\section*{Nesting at a van Hove point: the double-logarithmic instability}

\textbf{Problem.} For the half-filled square lattice, find the density of states near the Fermi level, the low-temperature susceptibility at the nesting vector, and the mean-field temperature of the spin-density-wave instability at weak repulsion. Compare the result with nesting at a finite density of states. Evaluate both laws for a model of chromium with nested electron and hole octahedra.

\subsection*{1. Premises and conventions}

(i) Electrons on a square lattice of $N_s\to\infty$ sites, with lattice constant 1, hopping $t>0$ and on-site repulsion $U>0$, have the Hamiltonian
\begin{equation}
H=\sum_{\mathbf k\sigma}\varepsilon_{\mathbf k}c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}
+U\sum_i\left(n_{i\uparrow}-\tfrac12\right)\left(n_{i\downarrow}-\tfrac12\right),
\qquad
\varepsilon_{\mathbf k}=-2t(\cos k_x+\cos k_y).
\end{equation}
The chemical potential is zero, and $\sigma=\pm1$ labels the spin.

(ii) The interaction is decoupled in the mean-field approximation. The symbol $T_c$ denotes the temperature at which the paramagnetic solution of this approximation becomes unstable.

(iii) Temperatures are energies ($k_B=1$) until the numerical part, and $f(\varepsilon)=1/(e^{\varepsilon/T}+1)$. The density of states $N(\varepsilon)$ and the susceptibility $\chi_0$ are counted per site and per spin, with $\chi_0$ positive.

(iv) The expansions are made for $T\ll t$, which at $T_c$ will correspond to $U\ll t$.

\subsection*{2. Nesting and the saddle points}

Take $\mathbf Q=(\pi,\pi)$, for which $2\mathbf Q$ is a reciprocal lattice vector. Since $\cos(k+\pi)=-\cos k$,
\begin{equation}\label{eq:nest}
\varepsilon_{\mathbf k+\mathbf Q}=-\varepsilon_{\mathbf k}
\end{equation}
for every $\mathbf k$. Hence $N(\varepsilon)$ is even. Together with $f(\varepsilon)+f(-\varepsilon)=1$, this shows that zero chemical potential gives half filling at each temperature.

The Fermi surface is the square $|k_x|+|k_y|=\pi$. The velocity vanishes at its corners $(\pi,0)$ and $(0,\pi)$. For $\mathbf k=(\pi+q_x,q_y)$ the expansion of the cosines gives $\varepsilon=t(q_y^2-q_x^2)+O(q^4)$, so the corner is a saddle point, or van Hove point. The vector $\mathbf Q$ connects the two saddle points, and both lie at the Fermi level.

\subsection*{3. The instability criterion}

Let $\eta_i=e^{i\mathbf Q\cdot\mathbf R_i}=\pm1$ and try the staggered state $\langle n_{i\sigma}\rangle=\tfrac12+\sigma m\eta_i$. Dropping the product of the two fluctuations about these averages, and writing $\Delta=Um$, gives
\begin{equation}\label{eq:mf}
H_{\rm MF}=\sum_{\mathbf k\sigma}\varepsilon_{\mathbf k}c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}
-\Delta\sum_{\mathbf k\sigma}\sigma\,c^\dagger_{\mathbf k+\mathbf Q,\sigma}c_{\mathbf k\sigma}
+N_s\frac{\Delta^2}{U}.
\end{equation}
By \eqref{eq:nest}, each pair $(\mathbf k,\mathbf k+\mathbf Q)$ forms the block
\begin{equation}
\begin{pmatrix}\varepsilon_{\mathbf k}&-\sigma\Delta\\-\sigma\Delta&-\varepsilon_{\mathbf k}\end{pmatrix},
\qquad\text{with eigenvalues }\pm E,\quad E=\sqrt{\varepsilon_{\mathbf k}^2+\Delta^2}.
\end{equation}
A block contributes $-T\ln[(1+e^{-E/T})(1+e^{E/T})]=-2T\ln[2\cosh(E/2T)]$ to the grand potential. There are half as many pairs as wave vectors, and there are two spins, so the grand potential per site is
\begin{equation}
\Phi=\frac{\Delta^2}{U}-2T\int d\varepsilon\,N(\varepsilon)\ln\left(2\cosh\frac{E}{2T}\right).
\end{equation}
By \eqref{eq:mf}, $\partial\Phi/\partial\Delta=2\Delta/U-2m$, so the stationary points of $\Phi$ are the self-consistent solutions. Differentiation with respect to $\Delta^2$ gives
\begin{equation}\label{eq:slope}
\frac{\partial\Phi}{\partial(\Delta^2)}=\frac1U-\int d\varepsilon\,N(\varepsilon)\frac{\tanh(E/2T)}{2E}.
\end{equation}
Because $f(-\varepsilon)-f(\varepsilon)=\tanh(\varepsilon/2T)$, the integral at $\Delta=0$ equals the static Lindhard function at $\mathbf Q$:
\begin{equation}\label{eq:chi}
\chi_0(\mathbf Q,T)=\frac1{N_s}\sum_{\mathbf k}
\frac{f(\varepsilon_{\mathbf k+\mathbf Q})-f(\varepsilon_{\mathbf k})}{\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k+\mathbf Q}}
=\int_0^\infty\frac{d\varepsilon}{\varepsilon}\,N(\varepsilon)\tanh\frac{\varepsilon}{2T}.
\end{equation}
The last form uses the evenness of $N$.

The function $\tanh(E/2T)/E$ decreases with $E$, so the slope \eqref{eq:slope} increases with $\Delta^2$. The minimum of $\Phi$ therefore lies at $\Delta=0$ when $U\chi_0\le1$ and at $\Delta\ne0$ when $U\chi_0>1$. The instability occurs at
\begin{equation}\label{eq:crit}
U\chi_0(\mathbf Q,T_c)=1.
\end{equation}
The integral \eqref{eq:chi} decreases monotonically to zero as $T$ rises. If it diverges for $T\to0$, then \eqref{eq:crit} has one solution for each $U>0$. This section has used the band through \eqref{eq:nest} and $N(\varepsilon)$, so it applies to any nested band with the mean-field Hamiltonian \eqref{eq:mf}.

\subsection*{4. The density of states}

Put $k_x=p+q$ and $k_y=p-q$, so that $\varepsilon=-4t\cos p\cos q$. When $p$ and $q$ each run over a full period, the zone is covered twice with constant Jacobian. Zone averages are thus averages over independent, uniformly distributed $p$ and $q$.

The variable $x=|\varepsilon|/4t$ is the product of $|\cos p|$ and $|\cos q|$. Each factor $u$ has the probability density $2/(\pi\sqrt{1-u^2})$ on $0<u<1$, and the product has the density
\begin{equation}
P(x)=\frac4{\pi^2}\int_x^1\frac{du}{\sqrt{(1-u^2)(u^2-x^2)}}
=\frac4{\pi^2}\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-(1-x^2)\sin^2\theta}}
=\frac4{\pi^2}K(1-x^2).
\end{equation}
The second step substitutes $u^2=1-(1-x^2)\sin^2\theta$. Here $K$ is the complete elliptic integral of the first kind, written as a function of its parameter. The weight $P\,dx$ is shared between the two signs of $\varepsilon$, and $d|\varepsilon|=4t\,dx$, so $N=P/8t$.

The standard expansion $K(1-x^2)=\ln(4/x)+r(x)$, with $r(x)=O(x^2\ln x)$ for $x\to0$, now gives
\begin{equation}\label{eq:dos}
N(\varepsilon)=\frac{K(1-\varepsilon^2/16t^2)}{2\pi^2t}
\simeq\frac{1}{2\pi^2t}\ln\frac{16t}{|\varepsilon|}.
\end{equation}
The first form holds for $|\varepsilon|<4t$ and the second for $|\varepsilon|\ll t$. Outside the band $N=0$.

\subsection*{5. The susceptibility at low temperature}

\textbf{Separating band and temperature.} Define
\begin{equation}
G(\varepsilon)=\int_\varepsilon^\infty\frac{N(\varepsilon')}{\varepsilon'}\,d\varepsilon'
\end{equation}
and integrate \eqref{eq:chi} by parts. The boundary term $G\tanh(\varepsilon/2T)$ vanishes above the band, where $G=0$, and at the origin, where it behaves as $\varepsilon\ln^2\varepsilon$. With $y=\varepsilon/2T$,
\begin{equation}\label{eq:avg}
\chi_0(\mathbf Q,T)=\int_0^\infty G(2Ty)\,\mathrm{sech}^2y\,dy.
\end{equation}

\textbf{The band integral.} Inserting \eqref{eq:dos} and integrating the logarithm gives
\begin{equation}\label{eq:Gsplit}
2\pi^2t\,G=\frac12\ln^2\frac4x-\frac12\ln^24+\int_0^1\frac{r(x')}{x'}\,dx'+O(x^2\ln x).
\end{equation}
To find the remaining constant, use the factorisation of $x$ once more. For $s>0$ the average of $x^{s-1}$ is the square of the average of $|\cos p|^{s-1}$, which is a beta integral equal to $\Gamma(s/2)/[\sqrt\pi\,\Gamma((1+s)/2)]$. Therefore
\begin{equation}
\int_0^1x^{s-1}K(1-x^2)\,dx=\frac\pi4\left[\frac{\Gamma(s/2)}{\Gamma((1+s)/2)}\right]^2
=\frac1{s^2}\exp\left[s\ln4-\frac{\pi^2s^2}{12}+O(s^3)\right].
\end{equation}
The expansion uses $\Gamma(s/2)=(2/s)\Gamma(1+s/2)$ and the digamma values $\psi(1)-\psi(\tfrac12)=\ln4$, $\psi'(1)=\pi^2/6$ and $\psi'(\tfrac12)=\pi^2/2$. Subtract $\int_0^1x^{s-1}\ln(4/x)\,dx=1/s^2+(\ln4)/s$ and let $s\to0$:
\begin{equation}
\int_0^1\frac{r(x)}{x}\,dx=\frac12\ln^24-\frac{\pi^2}{12}.
\end{equation}
The terms $\tfrac12\ln^24$ cancel in \eqref{eq:Gsplit}, leaving
\begin{equation}\label{eq:G}
G(\varepsilon)=\frac1{4\pi^2t}\left[\ln^2\frac{16t}{\varepsilon}-\frac{\pi^2}{6}+O(x^2\ln x)\right].
\end{equation}

\textbf{The thermal average.} The weight $\mathrm{sech}^2y$ has unit integral over $y>0$. The mean of $\ln y$ with this weight is a standard integral, and its variance $V$ follows by quadrature:
\begin{equation}\label{eq:mom}
\langle\ln y\rangle=-\ln\frac{4e^\gamma}{\pi},\qquad
V=\int_0^\infty\left(\ln y-\langle\ln y\rangle\right)^2\mathrm{sech}^2y\,dy=1.319,
\end{equation}
where $\gamma$ is Euler's constant.

In \eqref{eq:avg} the logarithm of \eqref{eq:G} becomes $\ln(8t/T)-\ln y$. The mean of its square is the square of its mean plus $V$. Since $x=Ty/2t$, the remainder in \eqref{eq:G} averages to $O[(T/t)^2\ln(t/T)]$. The range $y>2t/T$, which lies outside the band, has a weight of order $e^{-4t/T}$ and is absorbed in that remainder. Hence
\begin{equation}\label{eq:double}
\boxed{\chi_0(\mathbf Q,T)=\frac1{4\pi^2t}\left[\ln^2\frac{\Lambda t}{T}+C+O\left(\frac{T^2}{t^2}\ln\frac tT\right)\right]}
\end{equation}
with
\begin{equation}
\Lambda=\frac{32e^\gamma}{\pi}=18.14,\qquad C=V-\frac{\pi^2}{6}=-0.326.
\end{equation}
To leading order, $\chi_0=\ln^2(t/T)/(4\pi^2t)$. One logarithm comes from the factor $1/\varepsilon$ that nesting produces in \eqref{eq:chi}, and the other from the density of states \eqref{eq:dos}.

\subsection*{6. The instability temperature}

The susceptibility diverges for $T\to0$, so every $U>0$ produces an instability. Without the remainder in \eqref{eq:double}, the criterion \eqref{eq:crit} reads $\ln^2(\Lambda t/T_c)=4\pi^2t/U-C$. The positive root is the one with $T_c\ll t$:
\begin{equation}\label{eq:Tc}
T_c=\Lambda t\,\exp\left(-\sqrt{\frac{4\pi^2t}{U}-C}\right).
\end{equation}
Expanding the square root for $U\ll t$ gives
\begin{equation}\label{eq:Tweak}
\boxed{T_c=\Lambda t\,e^{-2\pi\sqrt{t/U}}\left[1+\frac{C}{4\pi}\sqrt{\frac Ut}+O\left(\frac Ut\right)\right]}
\end{equation}
Thus $T_c/t\to0$ as $U/t\to0$, in agreement with premise (iv). The coefficient of the squared logarithm fixes the exponent, the term linear in $\ln(t/T)$ fixes the prefactor $\Lambda$, and $C$ enters through a correction that vanishes with $U$.

\subsection*{7. Each ingredient alone}

\textbf{Nesting alone.} Let a band obey \eqref{eq:nest} on $|\varepsilon|\le D$, with a regular density of states $N(\varepsilon)=N_0+O(\varepsilon^2)$ and $N_0>0$. Then
\begin{equation}\label{eq:Dstar}
G(\varepsilon)=N_0\ln\frac{D_*}{\varepsilon}+O(\varepsilon^2),\qquad
\ln\frac{D_*}{D}=\int_0^D\left[\frac{N(\varepsilon)}{N_0}-1\right]\frac{d\varepsilon}{\varepsilon}.
\end{equation}
For $T\ll D$, equations \eqref{eq:avg}, \eqref{eq:mom} and \eqref{eq:crit} give
\begin{equation}\label{eq:single}
\chi_0\simeq N_0\ln\frac{2e^\gamma D_*}{\pi T},\qquad
T_c=\frac{2e^\gamma}{\pi}D_*\,e^{-1/(N_0U)}.
\end{equation}
The logarithm of the ratio of \eqref{eq:Tweak} to this temperature is $1/(N_0U)-2\pi\sqrt{t/U}+O(1)$. It grows without bound as $U\to0$, for any fixed $t$, $N_0$ and $D_*$.

\textbf{The van Hove point alone.} On the square lattice at zero wave vector, the Lindhard function is the average of $-\partial f/\partial\varepsilon$ and lacks the factor $1/\varepsilon$. By \eqref{eq:dos} and \eqref{eq:mom},
\begin{equation}
\chi_0(0,T)=\int_0^\infty N(2Ty)\,\mathrm{sech}^2y\,dy\simeq\frac1{2\pi^2t}\ln\frac{\Lambda t}{T}.
\end{equation}
Each ingredient by itself therefore gives a single logarithm.

\subsection*{8. Numerical illustration: electron and hole octahedra}

Model chromium by a body-centred cubic lattice with cube edge $a$ and volume $\Omega=a^3/2$ per site, carrying one electron pocket and one hole pocket. The dispersion and all parameters are assumed, so the temperatures below belong to the model and not to the metal. With $\kappa=|k_x|+|k_y|+|k_z|$ and $\mathbf Q=(2\pi/a)(1,0,0)$, take
\begin{equation}
\varepsilon_{\mathbf k}=E_0\left(\frac{\kappa}{k_0}-1\right),\qquad
\varepsilon_{\mathbf k+\mathbf Q}=-\varepsilon_{\mathbf k}.
\end{equation}
The Fermi surface consists of an electron octahedron $\kappa=k_0$ about the origin and a congruent hole octahedron about $\mathbf Q$. Keep the states with $|\varepsilon|\le D$, give them the Hamiltonian \eqref{eq:mf}, and drop the rest.

Assume $k_0=2\pi/3a$, $E_0=1$ eV and $D=0.5$ eV. The retained shells then extend to $\kappa=\pi/a$. The pocket centres form a simple cubic lattice of spacing $2\pi/a$, so the shells do not overlap.

An octahedron has the volume $4\kappa^3/3$ and holds $\Omega\kappa^3/(6\pi^3)$ states per site and spin. Differentiate this number with $\kappa=k_0(1+\varepsilon/E_0)$, and add the hole pocket, for which $\varepsilon\to-\varepsilon$:
\begin{equation}
N_{\rm oct}(\varepsilon)=N_0\left(1+\frac{\varepsilon^2}{E_0^2}\right),\qquad
N_0=\frac{\Omega k_0^3}{\pi^3E_0}=0.148\ \mathrm{eV}^{-1}.
\end{equation}
This density is finite at the Fermi level. The octahedra are thus a case of nesting alone and follow \eqref{eq:single}, where \eqref{eq:Dstar} gives $D_*=D\exp(D^2/2E_0^2)=0.567$ eV.

To isolate the effect of a van Hove singularity, keep the nesting, the repulsion, the energy window and the number of states per site and spin,
\begin{equation}
w=\int_{-D}^{D}N_{\rm oct}\,d\varepsilon=2N_0D\left(1+\frac{D^2}{3E_0^2}\right)=0.160.
\end{equation}
Now redistribute the energies so that the density of states is $w$ times \eqref{eq:dos}, with $t=D/4=0.125$ eV. Since $\chi_0$ is linear in $N$, equation \eqref{eq:Tc} applies with $U$ replaced by $wU$.

The table lists both temperatures for three assumed repulsions. Beside each stands $U\chi_0$, computed at that temperature from the unexpanded integral \eqref{eq:chi}. Its departure from 1 measures the error of the low-temperature expansion in \eqref{eq:crit}.

\begin{center}
\begin{tabular}{cccccc}
\hline
 & \multicolumn{2}{c}{octahedra, nesting alone} & \multicolumn{2}{c}{with van Hove singularity} & \\
$U$ (eV) & $T_c$ (K) & $U\chi_0$ & $T_c$ (K) & $U\chi_0$ & ratio of the $T_c$ \\
\hline
2 & 255 & 0.9998 & 501 & 0.9991 & 1.96 \\
1 & 8.73 & 1.0000 & 99.8 & 1.0000 & 11.4 \\
0.5 & 0.0102 & 1.0000 & 10.1 & 1.0000 & 991 \\
\hline
\end{tabular}
\end{center}

The van Hove singularity raises $T_c$ at all three couplings, and the ratio grows as the repulsion weakens. Lowering $U$ from 1 eV to 0.5 eV divides $T_c$ by 854 for the octahedra, whose exponent varies as $1/U$. With the van Hove singularity, where the leading exponent varies as $1/\sqrt U$, the same change divides $T_c$ by 9.86.

How far apart do the two laws move as the repulsion weakens? The figure shows $T_c$ against $U$ on a logarithmic temperature scale, from \eqref{eq:single} for the octahedra and from \eqref{eq:Tc} with $U$ replaced by $wU$ for the van Hove band, both with $D=0.5$ eV and $w=0.160$. The curves differ by a factor of only 1.96 at $U=2$ eV, but the one for nesting alone falls much more steeply toward weak coupling and lies lower by a factor of 991 at $U=0.5$ eV.

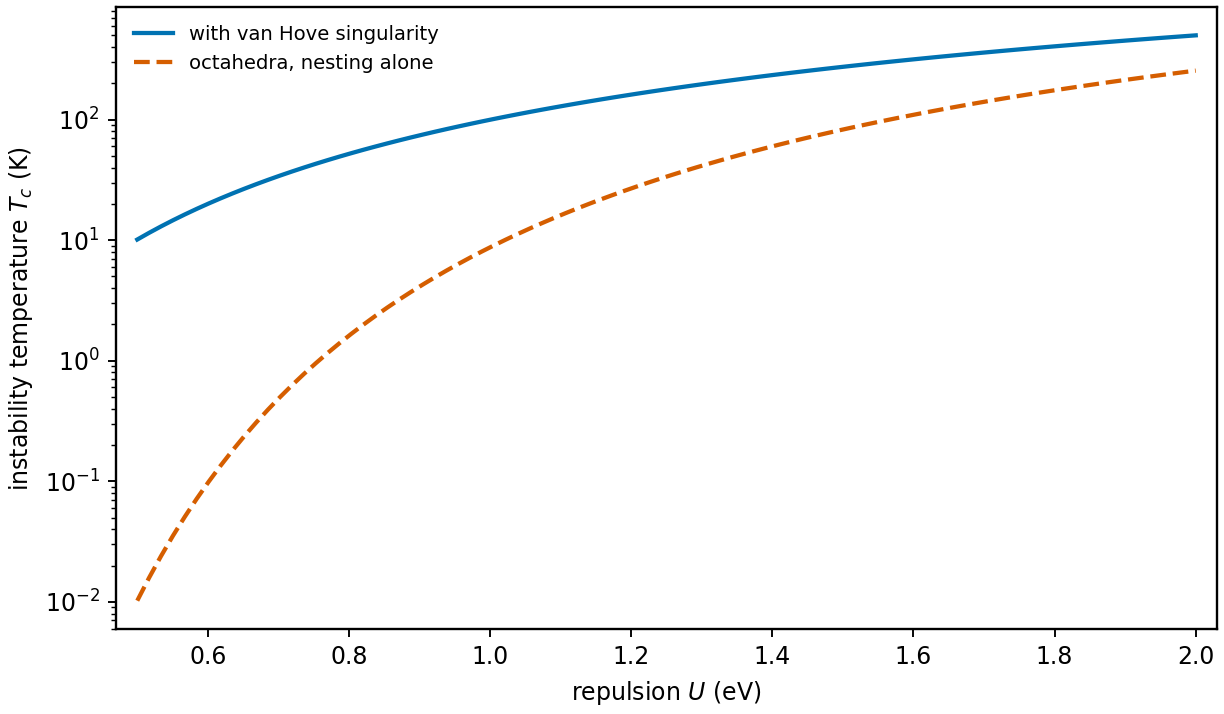

